HOLE GAIN FROM INDIUM-CARBON ACCEPTOR PAIRING

Claim. A layer contains indium acceptors at fixed total concentration. A fraction f of them is paired with carbon, and each pair is a shallower single acceptor. In strong freeze-out without compensation the hole density changes from p₀ (no pairs) to p, with

p/p₀ = [1 − f + f (g_In/g_InC) exp((E_In − E_InC)/kT)]^(1/2).

The derivation goes from the occupation of one centre to charge neutrality, and from there to the freeze-out limit with an error bound.

1. CONVENTIONS AND PREMISES

Symbols
N: concentration of indium atoms, each of which forms one acceptor centre.
N_In = (1 − f)N: isolated indium.
N_InC = fN: indium-carbon pairs, one indium atom per pair.
E_v: valence band edge. E_F: Fermi level. η = E_F − E_v.
E_i: ionisation energy of species i, i.e. the height of its acceptor level above E_v, with E_In > E_InC > 0.
g_i: degeneracy of the neutral centre divided by that of the negative centre.
k: Boltzmann constant. T: temperature.

Premises
(a) Thermal equilibrium of the carriers: one T and one E_F for the whole layer. The pair fraction f is set by the preceding anneal and stays fixed.
(b) Each centre has two charge states, neutral and negative. Excited states are left out, so g_i is a constant.
(c) The centres are independent of each other, and each species has one sharp level.
(d) The valence band is parabolic with density-of-states mass m_h. The paired and the unpaired layer have the same band.
(e) The hole gas is nondegenerate: exp(−η/kT) ≪ 1.
(f) No compensation: there are no donors, unpaired carbon is neutral, and conduction electrons are left out. Holes and negative acceptors are then the sole charges.
(g) Strong freeze-out: p is much larger than the ionisation constant K_i of each species. K_i is defined in section 3, and section 5 turns this premise into a condition on given quantities.

2. HOLE DENSITY AND FERMI LEVEL

Measure hole energy downward from the band edge: ε = E_v − E ≥ 0. With both spins counted, the density of states is

D(ε) = (1/2π²)(2m_h/ħ²)^(3/2) √ε.

A state at ε is empty of its electron with probability 1/(exp(a) + 1), where a = (η + ε)/kT. Replace this by exp(−a). The replacement is too large by

exp(−a) − 1/(exp(a) + 1) = exp(−a)/(exp(a) + 1) < exp(−2a) ≤ exp(−η/kT) exp(−a).

After integration over ε, the hole density is therefore overestimated by less than the fraction exp(−η/kT) of itself. Premise (e) makes this fraction small.

The remaining integral is

∫₀^∞ √ε exp(−ε/kT) dε = (√π/2)(kT)^(3/2).

Hence

p = N_v exp(−η/kT), N_v = 2 (m_h kT/2πħ²)^(3/2).   (1)

Equation (1) lets us replace the Fermi level by p: exp(−η/kT) = p/N_v.

3. OCCUPATION OF ONE ACCEPTOR

Let the neutral centre hold M electrons, with energy U₀ and degeneracy d₀. The negative centre holds M + 1 electrons, with energy U₋ and degeneracy d₋. The grand-canonical weights are

neutral: d₀ exp[(M E_F − U₀)/kT]
negative: d₋ exp[((M + 1)E_F − U₋)/kT].

The acceptor level is the energy difference of the two states: U₋ − U₀ = E_v + E_i. With g_i = d₀/d₋, the ratio of the weights is

neutral/negative = g_i exp[(E_v + E_i − E_F)/kT] = g_i exp(E_i/kT) exp(−η/kT).

Insert (1):

neutral/negative = g_i (p/N_v) exp(E_i/kT) = p/K_i,

K_i = (N_v/g_i) exp(−E_i/kT).   (2)

K_i has the dimension of a concentration. It is the hole density at which half of species i is ionised.

The two probabilities add up to 1, so the ionised fraction is 1/(1 + p/K_i), and

N_i⁻ = N_i K_i/(K_i + p).   (3)

A larger g_i favours the neutral state and lowers K_i. A smaller E_i raises K_i.

4. CHARGE NEUTRALITY

By premise (f), each hole is balanced by one negative acceptor:

p = N_In K_In/(K_In + p) + N_InC K_InC/(K_InC + p).   (4)

The left side rises from 0 without bound as p grows. The right side falls from N towards 0. There is exactly one positive solution.

The two species share one hole density. Holes released by the pairs therefore enter the denominator of the isolated indium as well, and the two species cannot be solved separately and added.

Multiply (4) by p:

p² = N_In K_In/(1 + K_In/p) + N_InC K_InC/(1 + K_InC/p).   (5)

Up to here strong freeze-out has not been used.

5. STRONG FREEZE-OUT

Premise (g) says K_In/p ≪ 1 and K_InC/p ≪ 1. Both denominators in (5) then tend to 1, and p tends to P, where

P² = N_In K_In + N_InC K_InC.   (6)

Error bound. Let K_m be the larger of the two constants. Each denominator in (5) lies between 1 and 1 + K_m/p. Therefore

P²/(1 + K_m/p) ≤ p² ≤ P².

The right-hand inequality gives p ≤ P. The left-hand one, multiplied by 1 + K_m/p, reads

p² + K_m p − P² ≥ 0.

This quadratic has one positive root, and p must lie at or above it. With s = K_m/(2P),

P [√(1 + s²) − s] ≤ p ≤ P.   (7)

Since √(1 + s²) ≥ 1, the lower bound is itself at least P(1 − s). The relative error of P is thus at most s, measured against P. The condition s ≪ 1 contains given quantities alone, and it implies premise (g): p ≥ P(1 − s) makes K_m/p at most 2s/(1 − s).

Which species sets the condition? Define

r = K_InC/K_In = (g_In/g_InC) exp((E_In − E_InC)/kT).   (8)

N_v has cancelled by premise (d). For r > 1 the pairs have the larger constant, so K_m = K_InC. It is then not enough that the isolated indium is frozen out: the shallower pairs must be frozen out too.

From (6), P² ≥ fN K_InC, hence s² ≤ K_InC/(4fN). A pair concentration fN ≫ K_InC is therefore sufficient.

6. THE GAIN

Reference layer: same N and T, f = 0. Equation (6) gives

P₀² = N K_In.   (9)

For the paired layer, insert N_In = (1 − f)N and N_InC = fN into (6):

P² = (1 − f)N K_In + fN K_InC.

Divide by (9). N cancels, and (8) supplies the ratio of the constants:

P²/P₀² = 1 − f + f r.

Call the positive root G. In the freeze-out limit p/p₀ = G:

G = [1 − f + f (g_In/g_InC) exp((E_In − E_InC)/kT)]^(1/2).   (10)

This is the claim.

Error of the gain. For f = 0, equation (4) is the quadratic p₀² + K_In p₀ = N K_In. Its positive root is

p₀ = P₀ [√(1 + s₀²) − s₀], s₀ = K_In/(2P₀).

Together with (7), and with the bracket for p₀ being at most 1:

G [√(1 + s²) − s] ≤ p/p₀ ≤ G/[√(1 + s₀²) − s₀].   (11)

Both bounds tend to G as s and s₀ tend to 0.

7. WHAT THE FORMULA SAYS

Sign of the effect. G > 1 for f > 0 exactly when r > 1, that is when

E_In − E_InC > kT ln(g_InC/g_In).

For equal degeneracies, each shallower pair level gives a gain. For g_InC > g_In, the level shift must first overcome the degeneracy term.

Full pairing. For f = 1, G = √r, and with equal degeneracies the exponent is (E_In − E_InC)/2kT. The factor 1/2 comes from neutrality: the hole density appears once as the charge to be balanced and once in the mass-action ratio (2), so p² rather than p is proportional to K.

Half pairing. For f = 1/2,

G(1/2)/G(1) = [(1 + 1/r)/2]^(1/2) > 1/√2.

Pairing half of the indium thus gives more than 1/√2 of the gain factor of full pairing, for every positive r.

Origin of the holes. In the limit p ≫ K_i, equation (3) becomes N_i⁻ = N_i K_i/p. Divide by p and use (6). The share of the negative charge that sits on pairs is

φ = f r/(1 − f + f r).   (12)

The pairs carry more than half of it when f r > 1 − f, that is when f > 1/(1 + r).

Back-reaction on isolated indium. Its ionised fraction is K_In/p₀ in the reference layer and K_In/p in the paired layer. It changes by the factor 1/G. For r > 1 and f > 0 the pairs add holes, and these holes neutralise part of the remaining isolated indium.

Temperature. Let β = 1/kT, and keep f and the degeneracies fixed. Then dr/dβ = (E_In − E_InC) r, and

d ln G/dβ = (1/2)(dr/dβ) f/(1 − f + f r) = (φ/2)(E_In − E_InC).   (13)

Cooling raises the gain for 0 < f ≤ 1. The slope is half the level shift, weighted with the share φ of the pairs.

Required pairing. Solving (10) for f gives

f = (G² − 1)/(r − 1), r ≠ 1.   (14)

A target gain is reachable for r > 1 if 1 ≤ G ≤ √r.

8. NUMERICAL ILLUSTRATION

Carbon co-implanted indium layer, T = 120 K, paired fraction f = 0.5. The layer is a model semiconductor, and these parameters are assumed:

E_In = 160 meV, E_InC = 110 meV
g_In = 4, g_InC = 4
N = 10¹⁷ cm⁻³
m_h = 0.8 electron masses

The results below are therefore those of the model.

Step 1, thermal energy and band.
kT = 10.3 meV
N_v = 4.54 × 10¹⁸ cm⁻³

Step 2, ionisation constants from (2).
K_In = 2.17 × 10¹¹ cm⁻³
K_InC = 2.73 × 10¹³ cm⁻³
r = 126

Step 3, hole densities in the freeze-out limit, from (9) and (6).
P₀ = 1.47 × 10¹⁴ cm⁻³
P = 1.17 × 10¹⁵ cm⁻³

Step 4, gain from (10).
G = [1 − f + f r]^(1/2) = 7.96

Step 5, check of the premises.
Freeze-out: s = 0.0116 for the paired layer and s₀ = 7.4 × 10⁻⁴ for the reference. By (11), the gain lies between 7.872 and 7.970.
Nondegenerate holes: p/N_v = 2.6 × 10⁻⁴, which bounds the relative error of (1) in the paired layer.

Step 6, comparison with full neutrality. The numerical solution of (4) gives
p₀ = 1.47 × 10¹⁴ cm⁻³
p = 1.16 × 10¹⁵ cm⁻³
p/p₀ = 7.879
Formula (10) lies above this ratio by 1.1 %.

The gain falls on warming, and formula (10), which nearly coincides with the full solution in the cold, rises visibly above it towards room temperature. Plotted against T are G from (10) and p/p₀ from the numerical solution of (4), with f = 0.5 and the level energies, degeneracies, N and m_h of the model layer held fixed.

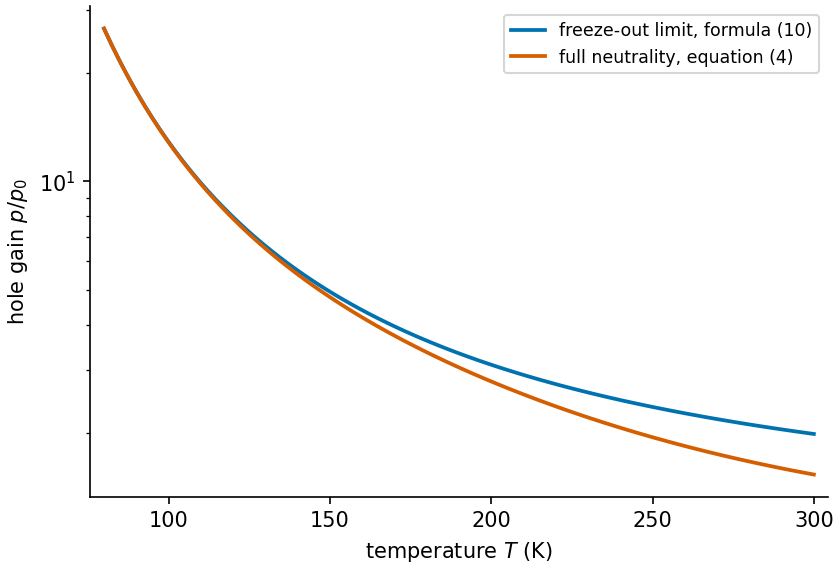

Step 7, origin of the holes. By (12), the pairs carry 99.2 % of the negative acceptor charge, although they are half of the centres. The ionised fraction of the isolated indium falls to 1/G = 0.126 of its reference value.

Result: with half of the acceptors paired at 120 K, the model layer holds 7.9 times as many holes as the same layer without pairs.